# Critical thickness of an epitaxial disilicide film: a model of NiSi₂ on Si(111)

## Statement

A coherent film of thickness $h$ is strained to fit its substrate. A threading dislocation has an arm that runs from the interface to the free surface, and as this arm advances it lays down a misfit segment in the interface. The advance lowers the energy when $h$ exceeds the critical thickness $h_c$, the root with $h_c>b$ of

$$
h_c=\frac{b\,(1-\nu\cos^2\beta)}{8\pi(1+\nu)\,|f|\cos\lambda}\left[\ln\frac{h_c}{b}+1\right]. \tag{1}
$$

Here $b$ is the length of the Burgers vector $\mathbf b$ and $\nu$ is Poisson's ratio. The misfit is $f=(a_s-a_f)/a_f$, where $a_s$ and $a_f$ are the unstrained lattice parameters of substrate and film, so a film with $f>0$ is in tension. The angle $\beta$ lies between $\mathbf b$ and the misfit segment. The angle $\lambda$ lies between $\mathbf b$ and the direction in the interface normal to the segment, taken so that $\cos\lambda>0$.

In closed form,

$$
h_c=-bA\,W_{-1}\!\left(-\frac{1}{eA}\right),\qquad
A=\frac{1-\nu\cos^2\beta}{8\pi(1+\nu)\,|f|\cos\lambda}, \tag{2}
$$

where $W_{-1}$ is the lower real branch of the Lambert function. Equations (1) and (2) hold for $A>1$ under four premises.

1. Film and substrate are isotropic and linearly elastic, with the same shear modulus $G$ and the same $\nu$. The substrate is semi-infinite. The film is laterally infinite, and its surface is flat and free of traction.
2. There is a single dislocation, with the sign of $\mathbf b$ that relieves the misfit. Its arm advances without changing shape and leaves a straight segment that is long compared with $h$.
3. The self-energy per unit length of the segment, shown below to have the form $K[\ln(h/b)+c]$, is used for $h\ge b$. The core constant is assumed to be $c=1$.
4. The interface has the same energy on both sides of the segment, and the arm leaves no fault in the film. Any atoms needed for climb are exchanged with the surface at no cost in free energy.

## Problem

A NiSi₂ film on Si(111) is represented by a model that obeys these premises. Its misfit segments run along $[1\bar10]$ and are edge partials with $\mathbf b=(a_s/6)[11\bar2]$. Both film and substrate are assigned the Voigt averages of the elastic constants of silicon. The lattice parameter, the misfit and the equality of the moduli are assumptions, so the thicknesses obtained are those of the model.

| Quantity | Value | Origin |
|---|---|---|
| $C_{11}$ of Si | 165.64 GPa | compiled value, Oses (2018) |
| $C_{12}$ of Si | 63.94 GPa | compiled value, Oses (2018) |
| $C_{44}$ of Si | 79.51 GPa | compiled value, Oses (2018) |
| Substrate lattice parameter $a_s$ | 0.54 nm | assumed |
| Misfit $f$ | 0.004 | assumed |
| Fault energy $\gamma$, for part (e) | 0.05 J/m² | assumed |

**(a)** Find $G$, $\nu$ and the stress in the coherent film.

**(b)** Derive Eqs. (1) and (2), and find the critical thickness for the edge partial.

**(c)** Find the net force on the threading arm in films of thickness 5 nm and 20 nm.

**(d)** Find the critical thickness for a perfect dislocation with the same line direction and $\mathbf b=(a_s/2)[0\bar1\bar1]$.

**(e)** For the partial, find how $h_c$ responds to the misfit, to assumed core constants $c$ = 0 and $c$ = 2, and to a fault of energy $\gamma$ per unit area left by the arm on the plane through the segment normal to the interface.

## Answers

**(a)** $G$ = 68.0 GPa, $\nu$ = 0.218, and the stress is 0.847 GPa, tensile.

**(b)** $h_c$ = **8.34 nm**.

**(c)** The force is −0.452 nN in the thinner film, where the segment shrinks, and 1.88 nN in the thicker film, where it grows.

**(d)** $h_c$ = 62.3 nm.

**(e)** The logarithmic slope $d\ln h_c/d\ln|f|$ is −1.28. The two core constants give 5.93 nm and 10.6 nm, and the fault raises $h_c$ to 12.4 nm.

## Solution

### Axes and Burgers vector

Take right-handed axes with $x$ along $[\bar1\bar12]$, $y$ along $[\bar1\bar1\bar1]$ and $z$ along $[1\bar10]$. The coordinate $y$ measures depth: the free surface is $y=0$ and the interface is $y=h$. The segment lies at $x=0$, $y=h$, with its line sense along $+z$. Then

$$
|b_x|=b\cos\lambda,\qquad b_z=b\cos\beta,\qquad b_x^2+b_y^2=b^2\sin^2\beta .
$$

Tensile stress is positive. The sign of $\mathbf b$ is fixed so that an edge dislocation with $b_x<0$ has its extra half-plane on the side of the surface. With this convention the Peach–Koehler force per unit length in the direction of increasing depth is

$$
F_y=-(\sigma_{xx}b_x+\sigma_{xy}b_y+\sigma_{xz}b_z). \tag{3}
$$

The partial $(a_s/6)[11\bar2]$ points along $-x$. It has $\cos\beta=0$, $\cos\lambda=1$ and length $b=a_s/\sqrt6$ = 0.220 nm.

### (a) Moduli and coherency stress

The Voigt averages for a cubic crystal give the bulk modulus $B$ and the shear modulus, and from them Poisson's ratio:

$$
B=\frac{C_{11}+2C_{12}}{3},\qquad
G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\nu=\frac{3B-2G}{2(3B+G)} .
$$

The data give $B$ = 97.8 GPa, $G$ = 68.0 GPa and $\nu$ = 0.218.

In the coherent film $\varepsilon_{xx}=\varepsilon_{zz}=f$, and the free surface requires $\sigma_{yy}=0$. The semi-infinite substrate is unstressed. With $\sigma_{xx}=\sigma_{zz}=\sigma$ and Young's modulus $2G(1+\nu)$, Hooke's law reads $f=(1-\nu)\sigma/[2G(1+\nu)]$. Hence

$$
\sigma=Mf,\qquad M=\frac{2G(1+\nu)}{1-\nu}. \tag{4}
$$

The biaxial modulus is $M$ = 212 GPa, and $\sigma$ = 0.847 GPa.

### (b) Energy balance and critical thickness

By premise 2, an advance of the arm adds a length of straight segment and leaves the energy of the arm unchanged. Elastic energy depends on the state and not on the path to it. The energy of the segment can therefore be found by bringing a straight dislocation from the surface down to depth $h$. Two forces act on it along the way, one from the coherency stress and one from the free surface.

**Work of the coherency stress.** By Eq. (3) the coherency stress exerts the constant force $-\sigma b_x$. This points toward the interface when $b_x$ and $f$ have opposite signs, which is the relieving sign of premise 2. The work per unit length over the distance $h$ is $Sh$, with

$$
S=|\sigma|\,b\cos\lambda=\frac{2G(1+\nu)}{1-\nu}\,|f|\,b\cos\lambda . \tag{5}
$$

**Surface force on the edge component.** In an infinite medium the edge component has the Airy stress function

$$
\chi=\frac D2\,[\,b_yx-b_x(y-h)\,]\ln[\,x^2+(y-h)^2\,],\qquad D=\frac{G}{2\pi(1-\nu)},
$$

with $\sigma_{xx}=\partial_y^2\chi$, $\sigma_{yy}=\partial_x^2\chi$ and $\sigma_{xy}=-\partial_x\partial_y\chi$. On the plane $y=0$ it produces a normal stress $p=\sigma_{yy}$ and a shear stress $q=\sigma_{xy}$:

$$
p=D\,\frac{b_yx(x^2+3h^2)-b_xh(x^2-h^2)}{(x^2+h^2)^2},\qquad
q=D\,\frac{(b_xx-b_yh)(x^2-h^2)}{(x^2+h^2)^2}.
$$

The outward normal of the surface is $-y$, so these stresses are cancelled by applying the force $\mathbf P=(q,p)\,dx$ per unit length to each strip $dx$. By Flamant's solution for a line force on an isotropic half-space, such a force produces the stress

$$
d\sigma_{ij}=-\frac{2}{\pi}\,\frac{(\mathbf P\cdot\mathbf R)\,R_iR_j}{R^4}
$$

at the position $\mathbf R$ measured from its point of application. At the dislocation $\mathbf R=(-x,h)$, so $\mathbf P\cdot\mathbf R=(ph-qx)\,dx$, where

$$
ph-qx=D\,\frac{2b_yhx-b_x(x^2-h^2)}{x^2+h^2}.
$$

Inserting this stress in Eq. (3) and summing over the strips gives

$$
F_y^{\rm edge}=\frac{2D}{\pi}\int_{-\infty}^{\infty}
\frac{x\,(b_xx-b_yh)\,[\,2b_yhx-b_x(x^2-h^2)\,]}{(x^2+h^2)^3}\,dx .
$$

The terms in $b_xb_y$ are odd in $x$ and integrate to zero. The terms in $b_x^2$ and $b_y^2$ each carry a minus sign and contain the integrals

$$
\int_{-\infty}^{\infty}\frac{x^2(x^2-h^2)}{(x^2+h^2)^3}\,dx
=\int_{-\infty}^{\infty}\frac{2h^2x^2}{(x^2+h^2)^3}\,dx=\frac{\pi}{4h}.
$$

Therefore

$$
F_y^{\rm edge}=-\frac{D\,(b_x^2+b_y^2)}{2h}=-\frac{Gb^2\sin^2\beta}{4\pi(1-\nu)\,h}.
$$

**Surface force on the screw component.** An image screw of opposite sign at $y=-h$ cancels $\sigma_{yz}$ on the surface. At the dislocation, a distance $2h$ away, it produces $\sigma_{xz}=Gb_z/(4\pi h)$. Equation (3) then gives $F_y^{\rm screw}=-Gb^2\cos^2\beta/(4\pi h)$.

**Self-energy.** Since $\sin^2\beta+(1-\nu)\cos^2\beta=1-\nu\cos^2\beta$, the two forces add to $-K/h$, an attraction toward the surface, with

$$
K=\frac{Gb^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)}. \tag{6}
$$

The moduli are equal across the interface, so this form holds at every depth along the path. The self-energy per unit length obeys $dE_s/dh=K/h$, and integration gives

$$
E_s=K\left[\ln\frac hb+c\right]. \tag{7}
$$

The constant of integration contains the energy of the core. Premise 3 sets $c=1$.

**Threshold.** An advance of the arm by $dL$ changes the energy by $(E_s-Sh)\,dL$. The net force that drives the arm forward is thus

$$
\Phi(h)=Sh-K\left[\ln\frac hb+1\right]. \tag{8}
$$

Setting $\Phi=0$ gives $h_c=(K/S)[\ln(h_c/b)+1]$. In the ratio of Eqs. (6) and (5), both $G$ and $1-\nu$ cancel:

$$
\frac KS=\frac{b\,(1-\nu\cos^2\beta)}{8\pi(1+\nu)\,|f|\cos\lambda}=bA .
$$

This proves Eq. (1).

**Choice of root.** With $u=h/b$, the force is $\Phi=Sb\,g(u)$, where $g(u)=u-A(\ln u+1)$. The function $g$ is convex, because $g''=A/u^2>0$, and it grows without bound at large $u$. For $A>1$ it starts from $g(1)=1-A<0$. It therefore has one root $u_c$ above 1, with $\Phi<0$ for $1\le u<u_c$ and $\Phi>0$ for $u>u_c$.

Exponentiating $u_c/A=\ln u_c+1$ and writing $w=-u_c/A$ gives $we^w=-1/(eA)$. Since $u_c>1$, it follows that $w=-(\ln u_c+1)<-1$. This selects the branch $W_{-1}$ and proves Eq. (2).

**Numbers for the partial.** The units combine as 1 GPa nm² = 1 nN and 1 GPa nm = 1 nN/nm = 1 J/m². Equations (5) and (6) give

$$
S=(0.847\ \text{GPa})(0.220\ \text{nm})=0.187\ \text{nN/nm},
$$

$$
K=\frac{(68.0\ \text{GPa})(0.220\ \text{nm})^2}{4\pi\,(1-0.218)}=0.336\ \text{nN}.
$$

Thus $K/S$ = 1.80 nm and $A$ = 8.17, which satisfies $A>1$. The iteration $u_{n+1}=A(\ln u_n+1)$, started at $u_0=A$, gives 25.3, 34.6, 37.1 and so on. The map is increasing and $g(A)<0$, so the sequence rises to the root, $u_c$ = 37.9. The critical thickness is

$$
h_c=u_cb=37.9\times0.220\ \text{nm}=8.34\ \text{nm}.
$$

At this thickness the work $Sh_c$ and the self-energy $E_s$ both equal 1.56 nN.

The Burgers vector and the line of this partial both lie in (111), so its glide plane is the interface. An arm that crosses the film sweeps a surface that does not contain $\mathbf b$, and it advances by climb. The value of $h_c$ is the energetic threshold for that advance under premise 4.

### (c) Force on the arm

Equation (8) gives the following forces.

| $h$ (nm) | $Sh$ (nN) | $E_s$ (nN) | $\Phi$ (nN) |
|---|---|---|---|
| 5 | 0.934 | 1.39 | −0.452 |
| 20 | 3.74 | 1.85 | 1.88 |

In the thinner film the self-energy exceeds the work of the coherency stress, and an existing segment lowers the energy by shrinking. In the thicker film each added length of segment releases energy, so the coherent state is unstable against the advance of the arm.

### (d) Perfect dislocation

The vector $(a_s/2)[0\bar1\bar1]$ has length $b=a_s/\sqrt2$ = 0.382 nm. Its components along the axes are

$$
(b_x,b_y,b_z)=b\left(-\frac{1}{2\sqrt3},\ \sqrt{\frac23},\ \frac12\right),
$$

so $\cos\beta=1/2$ and $\cos\lambda=1/(2\sqrt3)$. The component $b_x$ is negative and relieves tension. Both $\mathbf b$ and the line lie in the inclined plane $(11\bar1)$, on which the arm can glide.

Equations (5) and (6) give $S$ = 0.0934 nN/nm and $K$ = 0.954 nN. Then $A$ = 26.8, $u_c$ = 163 and $h_c$ = 62.3 nm, which is 7.46 times the value for the partial. Two factors raise the threshold: $K$ is larger by a factor of 2.84, and the relieving component $|b_x|$ is half as large. The film of thickness 20 nm lies above the threshold of the partial and below that of the perfect dislocation.

### (e) Misfit, core constant and fault energy

**Misfit.** Differentiating $u_c=A(\ln u_c+1)$ gives $(1-A/u_c)\,d\ln u_c=d\ln A$. With $A/u_c=1/(\ln u_c+1)$ and $A\propto1/|f|$, this becomes, at fixed $b$,

$$
\frac{d\ln h_c}{d\ln|f|}=-\left(1+\frac{1}{\ln u_c}\right).
$$

The slope for the partial is −1.28, so $h_c$ falls faster than $1/|f|$.

**Core constant.** With Eq. (7) for general $c$, the threshold condition is $u_c=A(\ln u_c+c)$. Its larger root gives $h_c$ = 5.93 nm for $c$ = 0 and 10.6 nm for $c$ = 2. Both values lie between the two thicknesses of part (c), so the signs of the forces found there are unchanged.

**Fault.** A fault on the plane $x=0$ between the surface and the interface adds the energy $\gamma h$ per unit length of segment. In Eq. (8), $S$ is replaced by $S-\gamma$, and for $\gamma<S$ the threshold with $c=1$ obeys

$$
h_c=\frac{K}{S-\gamma}\left[\ln\frac{h_c}{b}+1\right].
$$

For the assumed $\gamma$ = 0.05 J/m², $S-\gamma$ = 0.137 J/m². The parameter $A$ is replaced by $K/[b(S-\gamma)]$ = 11.2, and $h_c$ = 12.4 nm. If $\gamma$ reaches or exceeds $S$ = 0.187 J/m², the net force is negative for every $h\ge b$, and a partial that trails such a fault has no critical thickness.

All three critical thicknesses fall faster than $1/|f|$ when plotted against the misfit, and the perfect dislocation has the highest threshold throughout the range shown. The curves hold $a_s$ = 0.54 nm, $\nu$ = 0.218 and $c=1$ fixed, and the vertical line marks the assumed misfit $f$ = 0.004. A fault with $\gamma$ = 0.05 J/m² raises the threshold of the partial most at small misfit, where $\gamma$ is a larger fraction of $S$.

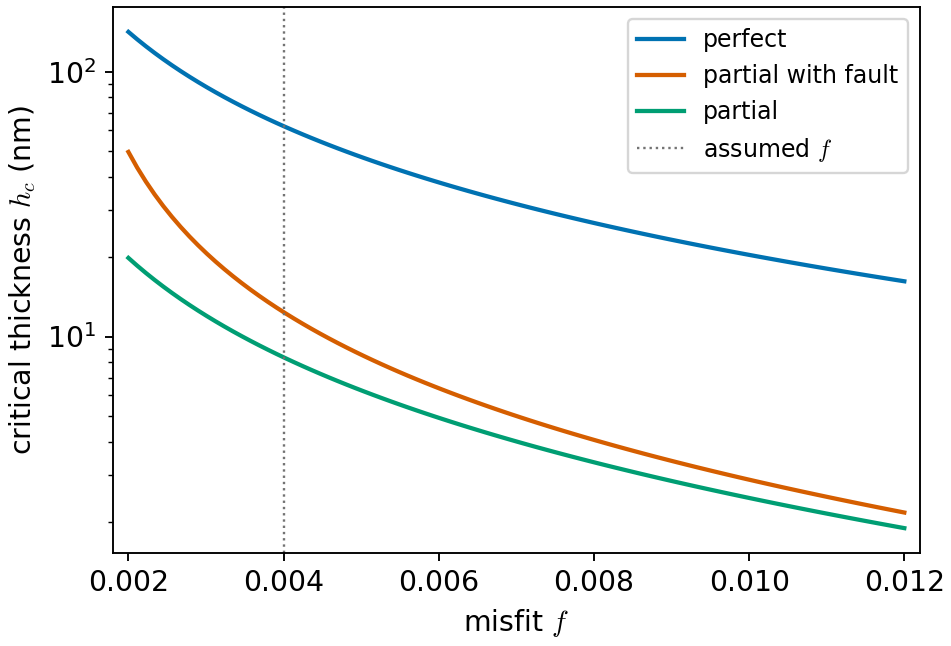

